# Ion-limited cleaning at fixed power: what if the ions do not share one energy?

## The result I start from

CF$_3^+$ ions strike a silicon nitride deposit. I count the yield $Y$ in silicon atoms removed per ion and take it as ion-limited:

$$Y(E)=C\left(\sqrt E-\sqrt{E_t}\right)\quad (E\ge E_t),\qquad Y(E)=0\quad (E<E_t).$$

Here $E$ is the kinetic energy at impact, $E_t$ the threshold, and $C$ a constant with the unit of an inverse square root of energy. "Ion power" means the kinetic energy delivered per area and time.

If the ion flux is $J$ and every ion has energy $E$, then the power is $P=JE$ and the removal rate is $R=JY$. Hence

$$\frac RP=\frac{Y(E)}E=C\left(\frac1{\sqrt E}-\frac{\sqrt{E_t}}E\right).$$

The derivative vanishes when $\sqrt E=2\sqrt{E_t}$. It is positive between $E_t$ and this point and negative beyond it, so the maximum is at $E=4E_t$, with height $C/(4\sqrt{E_t})$.

## Where the single energy enters

It enters when I put the same $E$ into the yield and into the power. For a distribution of impact energies, the two fluxes need two different averages:

$$\frac RP=\frac{\langle Y\rangle}{\langle E\rangle},\qquad \bar E\equiv\langle E\rangle .$$

The power sees the mean energy. Above threshold, the yield sees the mean square root, and that is where a spread does its work.

Before expanding anything, I compare $Y$ with the straight line through the origin whose slope is the ideal height. For $E\ge E_t$,

$$\frac{C E}{4\sqrt{E_t}}-Y(E)=\frac{C}{4\sqrt{E_t}}\left(\sqrt E-2\sqrt{E_t}\right)^2 .$$

The right side is never negative. Below threshold $Y=0$, so the yield does not exceed the line there either. Averaging gives $R/P\le C/(4\sqrt{E_t})$ for any distribution with a finite, nonzero mean. Equality requires every ion that carries energy to arrive at $4E_t$.

If all ions are above threshold, the average also gives the fractional loss $L$ of removal per unit power, without approximation:

$$\frac RP=\frac{C}{4\sqrt{E_t}}(1-L),\qquad L=\frac{\left\langle(\sqrt E-2\sqrt{E_t})^2\right\rangle}{\bar E}.$$

## First correction to the height

Let the distribution be narrow, with variance $\sigma^2$ and a mean near $4E_t$. To leading order $\sqrt E-2\sqrt{E_t}=(E-4E_t)/(4\sqrt{E_t})$, so

$$L=\frac{\sigma^2+(\bar E-4E_t)^2}{64E_t^2}.$$

This form puts two faults on one scale. At this order, a spread of standard deviation $\sigma$ costs as much as setting a single energy wrong by $\sigma$. With the mean at $4E_t$, the first correction to the height is

$$\frac RP=\frac C{4\sqrt{E_t}}\left(1-\frac{\sigma^2}{64E_t^2}\right).$$

## First correction to the best mean energy

The position needs more care, because the spread may change as I change the mean. Expanding the square root about $\bar E$ to second order gives

$$\langle\sqrt E\rangle=\sqrt{\bar E}-\frac{\sigma^2}{8\bar E^{3/2}},$$

and therefore

$$\frac{R}{CP}=\frac1{\sqrt{\bar E}}-\frac{\sqrt{E_t}}{\bar E}-\frac{\sigma^2(\bar E)}{8\bar E^{5/2}}.$$

I describe the local change of the spread by an exponent, $p=d\ln\sigma^2/d\ln\bar E$, taken at $4E_t$. There the last term has the slope

$$\frac{(5-2p)\,\sigma^2}{16\,(4E_t)^{7/2}},$$

while the first two terms have zero slope and the curvature $-\tfrac14(4E_t)^{-5/2}$. Dividing the slope by minus the curvature gives the shift:

$$\bar E_{\rm best}=4E_t+\delta,\qquad \delta=\frac{(5-2p)\,\sigma^2}{16E_t}.$$

A spread that stays fixed in energy ($p=0$) moves the best mean up by $5\sigma^2/(16E_t)$. A spread proportional to the mean ($p=2$) moves it up by $\sigma^2/(16E_t)$. At $p=5/2$ the shift vanishes at this order, and for larger $p$ it is downward. So I cannot give even the sign of the shift from $\sigma$ alone.

## A spread for CF$_3^+$

To get a size, I need a source of spread. I take a model sheath: uniform field, fixed thickness $s$, no collisions, and singly charged ions that enter at rest with constant flux. The sheath voltage is $V_0(1+\beta\cos\omega t)$ with $0<\beta<1$. With $t$ now counted from its entry at phase $\phi_0$, an ion of mass $M$ obeys

$$M\ddot z=\frac{eV_0}{s}\left[1+\beta\cos(\phi_0+\omega t)\right].$$

Integrating once and twice, with $z=\dot z=0$ at entry:

$$\dot z=\frac{eV_0}{Ms}\left[t+\frac\beta\omega\left(\sin(\phi_0+\omega t)-\sin\phi_0\right)\right],$$

$$z=\frac{eV_0}{Ms}\left[\frac{t^2}2-\frac{\beta t}{\omega}\sin\phi_0-\frac{\beta}{\omega^2}\left(\cos(\phi_0+\omega t)-\cos\phi_0\right)\right].$$

Without ripple the transit time is $T_0=s\sqrt{2M/(eV_0)}$. I define the transit phase $\tau=\omega T_0$ and the unperturbed arrival phase $\phi_f=\phi_0+\tau$. Solving $z=s$ to first order in $\beta$ gives the change of the transit time $T$,

$$T-T_0=\beta\left[\frac{\sin\phi_0}\omega+\frac{\cos\phi_f-\cos\phi_0}{\omega^2T_0}\right].$$

When I insert this in $\dot z$, the separate $\sin\phi_0$ terms cancel. To first order in $\beta$ the impact energy is

$$E=eV_0\left\{1+2\beta\left[\frac{\sin\phi_f}{\tau}+\frac{\cos\phi_f-\cos\phi_0}{\tau^2}\right]\right\}.$$

Constant entry flux means that $\phi_0$ is uniformly distributed. Averaging the square of the ripple term gives

$$\sigma^2=\beta^2(eV_0)^2F(\tau),\qquad F(\tau)=\frac4{\tau^2}\left[\frac12+\frac{1-\cos\tau}{\tau^2}-\frac{\sin\tau}{\tau}\right].$$

As $\tau\to0$, $F\to\tfrac12$, which belongs to ions that each see one frozen voltage during their transit.

The ripple term averages to zero, so the mean energy equals $eV_0$ to first order in $\beta$, and I may replace $eV_0$ by $\bar E$ in this leading variance. If $s$, $\omega$ and $\beta$ stay fixed while the mean voltage changes, then $\tau\propto\bar E^{-1/2}$, and

$$p=2-\frac{\tau F'(\tau)}{2F(\tau)}.$$

At $\bar E=4E_t$ the height correction becomes $L=\beta^2F/4$.

## Numbers for the model deposit

I use an assumed threshold $E_t=$ 25 eV for the model nitride deposit, an assumed sheath thickness of 1 mm and an assumed ripple $\beta=$ 0.3. The ion mass is 69 amu. The single-energy optimum is then 100 eV.

No ion falls below threshold here. The force is at least $(1-\beta)$ times its mean value throughout the transit, so the impact energy is at least $(1-\beta)eV_0=$ 70 eV.

For three bias frequencies, the leading-order formulas give:

| Frequency (MHz) | $\tau$ | $\sigma$ (eV) | $p$ | Shift $\delta$ (eV) | Loss $L$ (%) |
|---|---|---|---|---|---|
| 0.4 | 0.301 | 21.2 | 2.01 | 1.11 | 1.12 |
| 2 | 1.50 | 19.9 | 2.13 | 0.740 | 0.992 |
| 13.56 | 10.2 | 4.50 | 2.53 | −0.00277 | 0.0507 |

The loss falls from row to row, as $F$ does at these three values of $\tau$.

I take the 2 MHz row as my working case. The spread is 19.9 eV, yet the best mean moves by 0.740 eV. Near the maximum, moving the mean by $\delta$ recovers $\delta^2/(64E_t^2)$, which is the fraction $\delta^2/\sigma^2=$ 0.00138 of the loss. Retuning the mean therefore recovers less than one hundredth of what the spread costs.

The second-order expansion of $\langle\sqrt E\rangle$ about $\bar E$ gives the lower curve of removal per unit ion power, plotted against the mean energy beside the single-energy result. The threshold is held at 25 eV, the frequency at 2 MHz, the sheath thickness at 1 mm and the ripple at $\beta=$ 0.3, while $\sigma$ follows the mean energy. The spread lowers the curve over the whole range shown, but its maximum stays close to $4E_t$.

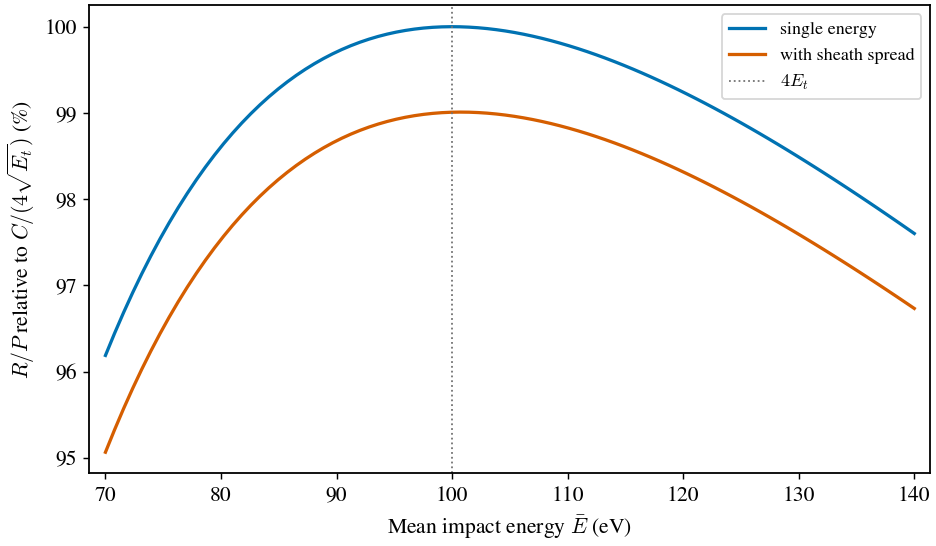

## Does the finite ripple spoil the estimate?

The variance above is of leading order in $\beta$, so I check the working case with the full trajectories. I keep $eV_0=4E_t$, solve $z=s$ numerically for eight equally spaced entry phases, and form

$$u=\sqrt{\frac{E}{4E_t}}=\frac{y+\beta\left[\sin(\phi_0+y)-\sin\phi_0\right]}\tau,\qquad y=\omega T .$$

The loss formula for ions above threshold then reads

$$L=\frac{\langle(u-1)^2\rangle}{\langle u^2\rangle}.$$

The eight phases give a loss of 0.959 %, against 0.992 % from the leading-order expression. Every second phase alone gives 0.975 %.

At the same ion power, removing a given amount of deposit takes $1/(1-L)$ times the ideal time. With the eight-phase value, this factor is 1.010. For this model sheath and deposit, that is the price of the energy spread.